# Solution key: the point-moment assumption in the dipolar anisotropy of a dot array

**Problem.** Identical cobalt dots form an infinite square array of pitch $a=$ 50 nm. All moments $m$ are parallel. Treating the dots as point moments gives the anisotropy of their mutual energy per dot,

$$\Delta E_0=E_\perp-E_\parallel=\frac34\,S_3\,\frac{\mu_0m^2}{4\pi a^3},\qquad S_p=\sum_{(i,j)\neq(0,0)}\frac{1}{(i^2+j^2)^{p/2}} .$$

(a) Show where the point-moment assumption enters. (b) Derive the first correction for dots of finite size. (c) Evaluate it. (d) Find the energy of a single dot that the mutual energy leaves out.

**Model and conventions.** Each dot is an upright cylinder, uniformly magnetised in every direction considered. Its assumed dimensions are radius $R=$ 15 nm and thickness $t=$ 5 nm, and its assumed magnetisation is $M_s=$ 1.4 × 10⁶ A/m. The moment is $m=M_sV$ with $V=\pi R^2t$. The array lies in the plane $z=0$, and $\perp$ means along $z$. In (a) to (c), $E$ is the energy between different dots, with half of each pair energy assigned to each partner.

## (a) Where the assumption enters [4 marks]

Two parallel point moments separated by $\mathbf d$ have the energy

$$U=-\frac{\mu_0}{4\pi}(\mathbf m\cdot\nabla)^2\,\frac1d .$$

The assumption is the function $1/d$: every part of one dot is taken to be at the same separation from every part of the other.

For moments along $z$, $-\partial_z^2(1/d)=1/d^3$ at $z=0$. Summing half the pair energies gives

$$E_\perp=\frac{\mu_0m^2}{8\pi a^3}S_3 .$$

For moments in the plane, fourfold symmetry makes the sums of $\partial_x^2(1/d)$ and $\partial_y^2(1/d)$ equal and the sum of $\partial_x\partial_y(1/d)$ zero. Laplace's equation, $\partial_x^2+\partial_y^2=-\partial_z^2$, then gives $E_\parallel=-E_\perp/2$. Hence $\Delta E_0=\tfrac32E_\perp$, which is the stated result.

The lattice sums follow from

$$S_p=4\,\zeta(p/2)\,\beta(p/2),\qquad \beta(s)=\sum_{n\ge0}\frac{(-1)^n}{(2n+1)^s},$$

so $S_3=$ 9.034 and $S_5=$ 5.090.

## (b) First correction for finite dots [8 marks]

**Step 1: average the separation.** Let $\mathbf u$ and $\mathbf u'$ be positions in the two dots, measured from their centres, and let $\mathbf w=\mathbf u'-\mathbf u$. Uniform magnetisation gives equal volumes equal moments, so $1/d$ is replaced by

$$G(\mathbf d)=\left\langle\frac{1}{|\mathbf d+\mathbf w|}\right\rangle .$$

**Step 2: expand to second order.** The values $\mathbf w$ and $-\mathbf w$ are equally likely, so the first-order term vanishes. For one cylinder,

$$\langle u_x^2\rangle=\langle u_y^2\rangle=\frac{R^2}{4},\qquad \langle u_z^2\rangle=\frac{t^2}{12}.$$

The mixed averages vanish by symmetry. Since $\mathbf u$ and $\mathbf u'$ are independent, the mean squares of $\mathbf w$ are twice these values, which cancels the factor $\tfrac12$ of the Taylor series:

$$G\simeq\frac1d+\left[\frac{R^2}{4}(\partial_x^2+\partial_y^2)+\frac{t^2}{12}\partial_z^2\right]\frac1d .$$

Laplace's equation reduces this to

$$G\simeq\frac1d-s\,\partial_z^2\frac1d,\qquad s=\frac{R^2}{4}-\frac{t^2}{12}.$$

The full Taylor series converges if the largest $|\mathbf w|$, which is $\sqrt{4R^2+t^2}$, is less than $a$. Here it is 30.4 nm.

**Step 3: evaluate in the plane.** At $z=0$, $\partial_z^4(1/d)=9/d^5$. Therefore

$$-\partial_z^2G\simeq\frac1{d^3}+\frac{9s}{d^5}.$$

**Step 4: sum over the lattice.** The corrected $G$ still obeys Laplace's equation and the lattice keeps its fourfold symmetry, so $E_\parallel=-E_\perp/2$ still holds. The result is

$$\boxed{\Delta E=\Delta E_0\,(1+\delta),\qquad \delta=\frac{9S_5}{S_3}\,\frac{1}{a^2}\left(\frac{R^2}{4}-\frac{t^2}{12}\right)}$$

At fixed moment $m$ and pitch $a$, the width of a dot raises the mutual anisotropy at this order and its height lowers it. The two effects cancel at this order when $t=\sqrt3\,R$.

## (c) Size of the correction [5 marks]

For the model dots, $s=$ 54.2 nm². The results are:

| Quantity | Value |
|---|---|
| $\Delta E_0$, point moments | 828 meV per dot |
| $\delta$ | 11.0 % |
| $\delta\,\Delta E_0$ | 91.0 meV per dot |

The relative correction $\delta$ does not depend on the assumed $M_s$. It does depend on the assumed $R$ and $t$.

**Check without the expansion.** A dot magnetised along $z$ is equivalent to magnetic charges $\pm m/t$ spread evenly over its two faces. Adding the four face-to-face energies replaces $1/d^3$ by

$$F(d)=\frac{2}{t^2}\left\langle\frac1\rho-\frac{1}{\sqrt{\rho^2+t^2}}\right\rangle,$$

where $\rho$ is the horizontal distance between a random point in each disc. The overlap area of two displaced discs gives the distribution of the horizontal part of $\mathbf w$. With its length written as $2Rx$ and its angle to $\mathbf d$ as $\varphi$, the weight is

$$\frac{16}{\pi^2}\,x\left[\arccos x-x\sqrt{1-x^2}\right]dx\,d\varphi,\qquad 0\le x\le1,\quad 0\le\varphi\le\pi,$$

and $\rho^2=d^2+4R^2x^2+4Rxd\cos\varphi$.

Using $F(d)$ for all neighbours up to $d=\sqrt5\,a$, and the expansion of Step 3 beyond, gives a finite-size change of 13.7 %. The first correction supplies 80 % of this change; higher orders increase the anisotropy further.

The check without the expansion is shown here for a single pair of dots, as the relative change of $1/d^3$ against the distance $d$, with $R=$ 15 nm and $t=$ 5 nm held fixed. At the nearest-neighbour distance $a$ the change is 25.2 %, of which the second order gives 19.5 %. The two curves approach each other as $d$ grows, so the missing higher orders come mainly from the closest neighbours.

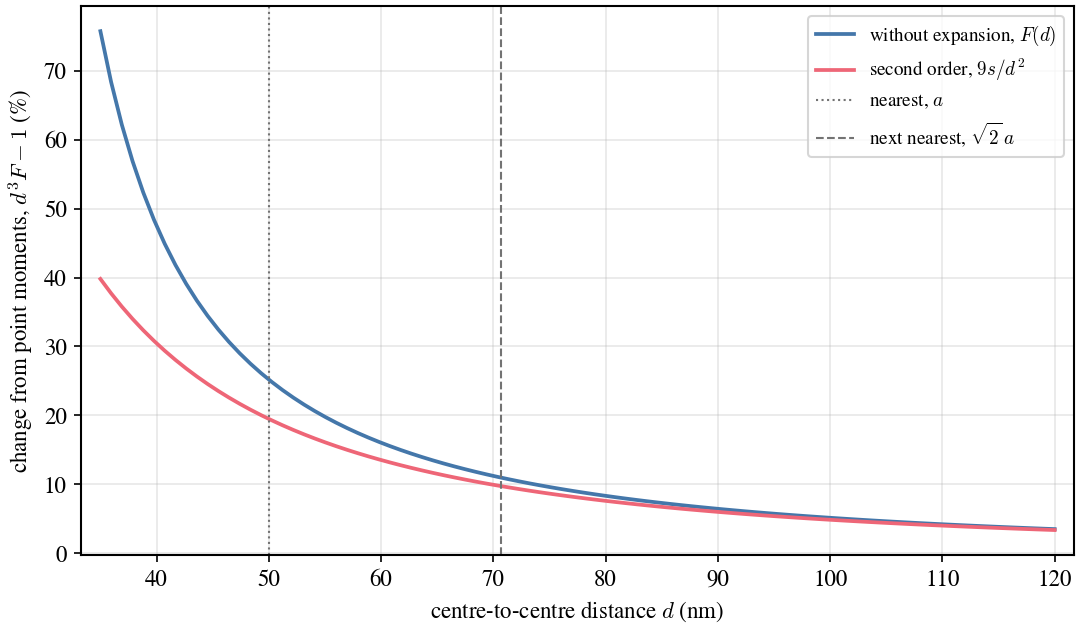

## (d) The energy within one dot [3 marks]

The model dot also has a self-energy that depends on the direction of its magnetisation. For the perpendicular direction it is half the pair expression at $d=0$:

$$E_{\perp}^{\rm self}=\frac{\mu_0m^2}{8\pi}F(0)=\frac{\mu_0M_s^2V}{2}N_z,\qquad N_z=\frac{V\,F(0)}{4\pi}.$$

The volume-averaged demagnetising factors of a uniformly magnetised body sum to 1, so each in-plane factor is $(1-N_z)/2$. Hence

$$\Delta E^{\rm self}=\frac{\mu_0M_s^2V}{2}\,\frac{3N_z-1}{2}.$$

For the model dot $N_z=$ 0.715 and $\Delta E^{\rm self}=$ 15.5 eV. This is 17 times the corrected mutual anisotropy $\Delta E$, and it does not depend on the pitch.

**Conclusion.** Replacing point moments by the model dots raises the mutual anisotropy by 11.0 % at second order in the expansion. The total magnetostatic anisotropy per dot is the sum of the mutual part and the larger self-energy part.